# Second-order depression and mixing of the S ground level of a half-filled shell

## 1. Premises and conventions

Angular momenta are in units of $\hbar$, with Condon–Shortley phases. Upright S, P, D, … are term letters; italic $S$ is a spin quantum number.

1. A free atom or ion has $N=2l+1$ electrons, $l\ge1$, in one shell with a common normalised radial function $R(r)$. All states are taken within this configuration. The central field and the closed shells add a constant, which is dropped. Nuclear spin is left out.
2. The Hamiltonian is $H=V+H_{\rm so}$, where $V$ is the Coulomb repulsion within the shell and
$$H_{\rm so}=\zeta\sum_{i=1}^{N}\mathbf l_i\cdot\mathbf s_i .$$
$V$ commutes with $\mathbf L$ and with $\mathbf S$; its multiplets are the terms. $H$ commutes with $\mathbf J=\mathbf L+\mathbf S$.
3. The term of highest spin (the Hund term) is separated from every other term by a gap large compared with $|\zeta|$. $H_{\rm so}$ is treated as a perturbation.
4. A magnetic field $B$ along $z$ adds $H_Z=\mu_B B\,(L_z+g_eS_z)$, with the electron spin factor $g_e$ counted positive. $\mu_BB$ is small compared with the same gaps, and $H_Z$ is taken to first order.

Let $a_m^\dagger$ and $b_m^\dagger$ create an electron in orbital $m=-l,\dots,l$ with spin up and spin down. The symbols $l_z$, $l_\pm$ also denote the one-electron matrices of order $2l+1$, with

$$l_+|m\rangle=\lambda_m|m+1\rangle,\qquad \lambda_m^2=l(l+1)-m(m+1).$$

One sum is needed twice. For integer $j$, $\sum m=0$ and $\sum m^2=j(j+1)(2j+1)/3$ over $m=-j,\dots,j$. Hence

$$\sigma_j\equiv\sum_{m=-j}^{j}\big[j(j+1)-m(m+1)\big]=\tfrac23\,j(j+1)(2j+1). \tag{1}$$

## 2. The Hund state and the states with one reversed spin

With all spins up, the Pauli principle puts one electron in each orbital:

$$|0\rangle=\prod_{m=-l}^{l}a_m^\dagger\,|{\rm vac}\rangle,\qquad M_S=S\equiv\frac{2l+1}{2},\qquad M_L=\sum_m m=0 .$$

No other determinant has this $M_S$, and none has a larger one. So $S_+|0\rangle=0$ and $L_+|0\rangle=0$: the state has spin $S$, $L=0$ and $J=M_J=S$. The Hund term consists of the single level ${}^{2S+1}\mathrm S_{J=S}$. Since $H$ commutes with $\mathbf J$, its $2S+1$ sublevels stay degenerate at $B=0$, and it suffices to follow $M_J=S$.

A determinant with $M_S=S-1$ has one spin-up hole and one spin-down electron. There are $(2l+1)^2$ of them, namely $b_{m'}^\dagger a_m|0\rangle$, and they are orthonormal. Label a general combination by its matrix of coefficients $X$:

$$|X\rangle=\sum_{m'm}X_{m'm}\,b_{m'}^\dagger a_m|0\rangle,\qquad \langle X|Y\rangle={\rm tr}\,(X^\dagger Y). \tag{2}$$

Take a spin-independent one-electron operator with orbital matrix $u$,

$$U=\sum_i u(i)=\sum_{rs}u_{rs}\,(a_r^\dagger a_s+b_r^\dagger b_s).$$

On $|0\rangle$ its off-diagonal parts vanish, because every spin-up orbital is occupied and every spin-down orbital is empty. The anticommutation rules give

$$[b_r^\dagger b_s,\,b_{m'}^\dagger a_m]=\delta_{sm'}\,b_r^\dagger a_m,\qquad [a_r^\dagger a_s,\,b_{m'}^\dagger a_m]=-\delta_{rm}\,b_{m'}^\dagger a_s .$$

The first commutator turns $X$ into $uX$, the second into $-Xu$. Therefore

$$U|0\rangle=({\rm tr}\,u)\,|0\rangle,\qquad U|X\rangle=\big|[u,X]\big\rangle+({\rm tr}\,u)\,|X\rangle. \tag{3}$$

**Term content.** The components of $\mathbf l$ are traceless, so by (3) $\mathbf L$ acts on $X$ by commutation. The matrices $X$ thus transform as the product of two angular momenta $l$, which contains $L=0,1,\dots,2l$ once each.

- $L=0$ is the unit matrix. This state is $S_-|0\rangle$, a member of the Hund term.
- For $L\ge1$, $S_+|X\rangle$ has $M_S=S$ and must be a multiple of $|0\rangle$. But $S_+$ conserves $L$, so the multiple is zero, and the state has spin $S-1$.

The configuration therefore has one term of spin $S-1$ for each $L=1,\dots,2l$. In particular, **the P term of spin $S-1$ occurs once**. For $d^5$ these terms are ${}^4\mathrm P$, ${}^4\mathrm D$, ${}^4\mathrm F$, ${}^4\mathrm G$.

## 3. Action of the spin–orbit operator

From $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$,

$$H_{\rm so}=\frac\zeta2\sum_m m\,(a_m^\dagger a_m-b_m^\dagger b_m)+\frac\zeta2\sum_{m=-l}^{l-1}\lambda_m\,\big(b_{m+1}^\dagger a_m+a_m^\dagger b_{m+1}\big). \tag{4}$$

Apply this to $|0\rangle$. The first sum gives $\tfrac\zeta2\sum m=0$. The operators $a_m^\dagger b_{m+1}$ give zero, since there is no spin-down electron to remove. The remainder has the form (2) with $X=l_+$:

$$H_{\rm so}|0\rangle=\frac\zeta2\sum_{m=-l}^{l-1}\lambda_m\,b_{m+1}^\dagger a_m|0\rangle=\frac\zeta2\,|l_+\rangle .$$

Identify this state with (3). Since $[l_z,l_+]=l_+$ and $[l_+,l_+]=0$,

$$L_z|l_+\rangle=|l_+\rangle,\qquad L_+|l_+\rangle=0 .$$

So $L=M_L=1$, and by Section 2 the spin is $S-1$, with $M_S=S-1$. Both projections are maximal, so $J_+$ annihilates the state and $J=M_J=S$. It is the top sublevel of ${}^{2S-1}\mathrm P_{J=S}$.

By (2) and (1) its squared norm is ${\rm tr}\,(l_-l_+)=\sum_m\lambda_m^2=\sigma_l$. Define the normalised state $|\mathrm P\rangle=|l_+\rangle/\sqrt{\sigma_l}$, which also fixes its phase. Then

$$\boxed{H_{\rm so}|0\rangle=w\,\zeta\,|\mathrm P\rangle,\qquad w^2=\frac{\sigma_l}{4}=\frac{l(l+1)(2l+1)}{6}} \tag{5}$$

Equation (5) gives the whole vector $H_{\rm so}|0\rangle$. The matrix element from $|0\rangle$ to any state orthogonal to $|\mathrm P\rangle$ is therefore zero, the diagonal element included.

## 4. The energy denominator

The multipole expansion of $1/r_{12}$ and the addition theorem of spherical harmonics give, within the shell,

$$V=\sum_{k=0,2,\dots}^{2l}F^k\sum_{i<j}\sum_{q=-k}^{k}c^k_q(i)^\dagger\,c^k_q(j).$$

The Slater integrals are

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{r_<^k}{r_>^{k+1}}\,R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2>0,$$

with $r_<$ and $r_>$ the smaller and the larger of $r_1$, $r_2$. The matrix $c^k_q$ represents $\sqrt{4\pi/(2k+1)}\,Y_{kq}$ in the shell. By Gaunt's formula, in $3j$ symbols,

$$(c^k_q)_{m'm}=(-1)^{m'}(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m'&q&m\end{pmatrix}.$$

The orthogonality relations of the $3j$ symbols give ${\rm tr}\,c^k_q=0$ for $k>0$, and

$$\sum_q c^{k\dagger}_qc^k_q=\gamma_k\,\mathbb 1,\qquad {\rm tr}\,\big(c^{k\dagger}_qc^k_q\big)=\frac{2l+1}{2k+1}\,\gamma_k,\qquad \gamma_k\equiv(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^{2}. \tag{6}$$

Put $Q^k_q=\sum_i c^k_q(i)$. In $\sum_qQ^{k\dagger}_qQ^k_q$ each pair of electrons appears twice, and the parts with $i=j$ add up to $N\gamma_k$. The $k=0$ part of $V$ is $F^0$ per pair. Hence

$$V=E_0+\frac12\sum_{k>0}F^k\sum_qQ^{k\dagger}_qQ^k_q,\qquad E_0=\frac{N(N-1)}{2}F^0-\frac N2\sum_{k>0}\gamma_kF^k. \tag{7}$$

By (3), $Q^k_q|0\rangle=0$ for $k>0$, so $V|0\rangle=E_0|0\rangle$. The operator added to $E_0$ in (7) is positive semidefinite, so no term lies below $E_0$. With premise 3, the Hund term is the ground term.

$V$ conserves $L$, $M_L$, spin and $M_S$, and the P term of spin $S-1$ occurs once. So $|\mathrm P\rangle$ is an eigenstate of $V$; call its energy $E_0+\Delta$. Take the expectation value of (7), using (3) and (2):

$$\Delta=\frac{1}{2\sigma_l}\sum_{k>0}F^k\sum_q{\rm tr}\,\Big([c^k_q,l_+]^\dagger\,[c^k_q,l_+]\Big).$$

The $c^k_q$ are components of a spherical tensor of rank $k$, so

$$[l_+,c^k_q]=\sqrt{k(k+1)-q(q+1)}\;c^k_{q+1}.$$

By (6) and (1), the sum over $q$ equals $\sigma_k(2l+1)\gamma_k/(2k+1)$. Inserting $\sigma_k$ and $\sigma_l$,

$$\Delta=\sum_{k>0}\frac{k(k+1)}{2l(l+1)}\,\gamma_kF^k>0. \tag{8}$$

For $l=1$, $\gamma_2=2/5$. For $l=2$, $\gamma_2=\gamma_4=2/7$. Thus

$$\Delta(p^3)=\tfrac35F^2,\qquad \Delta(d^5)=\tfrac17F^2+\tfrac{10}{21}F^4. \tag{9}$$

## 5. Depression and mixing

Work in the subspace $J=M_J=S$. Each term contributes at most one state $|\nu\rangle$ to it, with Coulomb energy $E_\nu$. By premise 3, $|0\rangle$ is nondegenerate there, and Rayleigh–Schrödinger perturbation theory applies. Write $h_{\nu\mu}=\langle\nu|H_{\rm so}|\mu\rangle$ and $\Delta_\nu=E_\nu-E_0$; sums exclude the state $|0\rangle$.

**First order.** By (5), $E^{(1)}=h_{00}=0$. The correction to the state has a single component:

$$|\psi\rangle=|0\rangle-\sum_\nu\frac{h_{\nu0}}{\Delta_\nu}|\nu\rangle+O(\zeta^2)=|0\rangle-\eta\,|\mathrm P\rangle+O(\zeta^2),\qquad \eta=\frac{w\zeta}{\Delta}. \tag{10}$$

**Second order.** The sum for the energy likewise has a single contribution:

$$E^{(2)}=-\sum_\nu\frac{|h_{\nu0}|^2}{\Delta_\nu}=-\frac{w^2\zeta^2}{\Delta}=-\eta^2\Delta .$$

**Order of the remainder.** With $h_{00}=0$, the third-order energy and the second-order amplitude of $|\nu\rangle$ are

$$E^{(3)}=\sum_{\nu\mu}\frac{h_{0\nu}h_{\nu\mu}h_{\mu0}}{\Delta_\nu\Delta_\mu}=\eta^2h_{\rm PP},\qquad A^{(2)}_\nu=\sum_\mu\frac{h_{\nu\mu}h_{\mu0}}{\Delta_\nu\Delta_\mu}=\eta\,\frac{h_{\nu\rm P}}{\Delta_\nu}.$$

The second sum in (4) changes $M_S$ and does not contribute to $h_{\rm PP}$. The first sum is diagonal in the determinants. In $b_{m+1}^\dagger a_m|0\rangle$ the spin-up electrons carry orbital projection $-m$ and the spin-down electron carries $m+1$, so its value is $-\tfrac\zeta2(2m+1)$. Then

$$h_{\rm PP}=-\frac{\zeta}{2\sigma_l}\sum_{m=-l}^{l-1}\lambda_m^2\,(2m+1)=0,$$

because $m\to-m-1$ maps the range onto itself, keeps $\lambda_m^2$ and reverses $2m+1$. So $E^{(3)}=0$ and $A^{(2)}_{\rm P}=0$. The shift of the level is

$$\boxed{\delta E=-\frac{l(l+1)(2l+1)}{6}\,\frac{\zeta^2}{\Delta}+O(\zeta^4)} \tag{11}$$

Since $\Delta>0$, the level is lowered for either sign of $\zeta$.

The plot below compares the leading term of (11) for $p^3$ with the depression obtained by diagonalising $H$ numerically among the four determinants with $M_J=3/2$. In units of $\Delta=\tfrac35F^2$, both depend only on $\zeta/\Delta$. The curves merge at small $\zeta/\Delta$, as the $O(\zeta^4)$ remainder requires, and at the larger values shown the second-order formula slightly underestimates the depression.

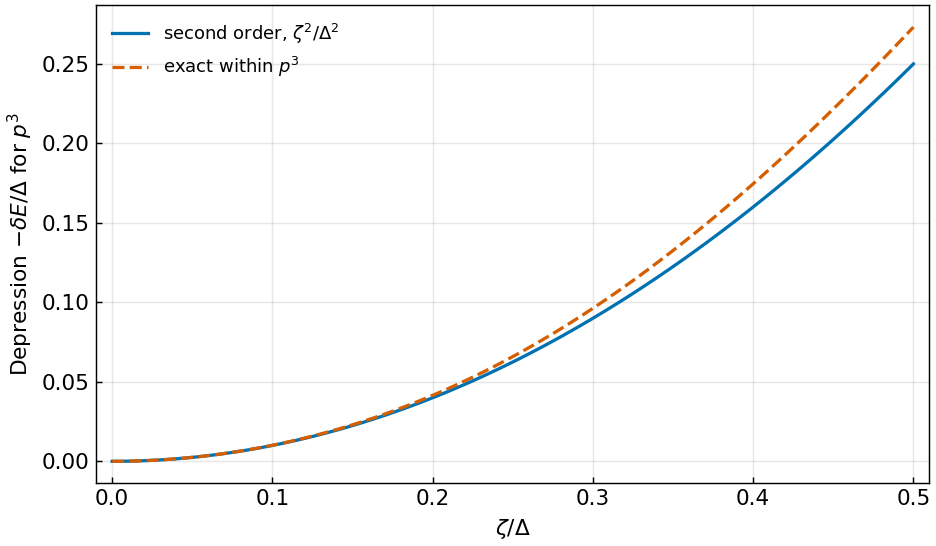

The amplitude of $|\mathrm P\rangle$ is $-\eta+O(\zeta^3)$, and that of any other excited term is $O(\zeta^2)$. The weights in the normalised state are therefore

$$p_{\rm P}=\eta^2+O(\zeta^4),\qquad p_0=1-\eta^2+O(\zeta^4),\qquad p_\nu=O(\zeta^4)\ \text{otherwise}. \tag{12}$$

## 6. The g factor

By the Wigner–Eckart theorem, the first-order Zeeman shift within a level is proportional to $M_J$; write it as $g\mu_BBM_J$. For $M_J=J=S$,

$$g=\frac1S\,\langle\psi|L_z+g_eS_z|\psi\rangle .$$

$L_z$ and $S_z$ map each term into itself, so they have no elements between different terms. No cross term linear in $\eta$ arises, and $g$ is the weighted mean of the values of the separate terms:

$$g=\sum_{\text{all }\nu}p_\nu\,g_\nu .$$

Both $|0\rangle$ and $|\mathrm P\rangle$ are eigenstates of $L_z$ and $S_z$, with $(M_L,M_S)=(0,S)$ and $(1,S-1)$. Hence

$$g_0=g_e,\qquad g_{\rm P}=\frac{1+g_e(S-1)}{S}=g_e-\frac{g_e-1}{S}. \tag{13}$$

Insert the weights (12):

$$\delta g\equiv g-g_e=\eta^2\,(g_{\rm P}-g_0)+O(\zeta^4).$$

With $\eta^2=w^2\zeta^2/\Delta^2$ and $w^2/S=l(l+1)/3$,

$$\boxed{\delta g=-(g_e-1)\,\frac{l(l+1)}{3}\,\frac{\zeta^2}{\Delta^2}+O(\zeta^4)} \tag{14}$$

The shift is negative because $g_e>1$: the admixed state replaces one unit of spin projection, weighted by $g_e$, with one unit of orbital projection, weighted by 1. Eliminating $\zeta$ between (11) and (14) links the two effects at leading order:

$$\delta g=\frac{g_e-1}{S}\,\frac{\delta E}{\Delta}.$$

Under premises 1–4 the leading coefficients are:

| Shell | Ground level | Admixed level | $-\delta E\,\Delta/\zeta^2$ | $-\delta g\,\Delta^2/[(g_e-1)\zeta^2]$ |
|---|---|---|---|---|
| $p^3$ | ${}^4\mathrm S_{3/2}$ | ${}^2\mathrm P_{3/2}$ | 1 | 2/3 |
| $d^5$ | ${}^6\mathrm S_{5/2}$ | ${}^4\mathrm P_{5/2}$ | 5 | 2 |
| $f^7$ | ${}^8\mathrm S_{7/2}$ | ${}^6\mathrm P_{7/2}$ | 14 | 4 |

## 7. Illustration: the ${}^6\mathrm S_{5/2}$ level of Mn²⁺

Model the free ion as $3d^5$, so that $l=2$, $S=5/2$ and $w^2=5$. Energies are quoted as wavenumbers, $E/hc$. Assume the round parameters $F^2$ = 70000 cm⁻¹, $F^4$ = 42000 cm⁻¹ and $\zeta$ = 350 cm⁻¹; the results below belong to this model. The spin factor is $g_e$ = 2.002319.

- **Gap.** By (9), ${}^4\mathrm P$ lies $\Delta$ = 30000 cm⁻¹ above ${}^6\mathrm S$, so $\zeta/\Delta$ = 0.0117.
- **Coupling.** By (5), the matrix element between ${}^6\mathrm S_{5/2}$ and ${}^4\mathrm P_{5/2}$ is $\sqrt5\,\zeta$ = 783 cm⁻¹.
- **Mixing.** By (10), the state is $|{}^6\mathrm S_{5/2}\rangle-\eta\,|{}^4\mathrm P_{5/2}\rangle$ to first order, with $\eta$ = 0.0261. The quartet weight is $\eta^2$ = 6.81 × 10⁻⁴.
- **Depression.** By (11), the level drops by $5\zeta^2/\Delta$ = 20.4 cm⁻¹.
- **g factor.** By (13), $g_{\rm P}$ = 1.6014. By (14), $\delta g=-2(g_e-1)\zeta^2/\Delta^2$ = −2.73 × 10⁻⁴, which gives $g$ = 2.00205.

In a field of 1 T, the frequency $g\mu_BB/h$ between adjacent Zeeman sublevels of the model ion lies 3.82 MHz below the pure-spin value $g_e\mu_BB/h$.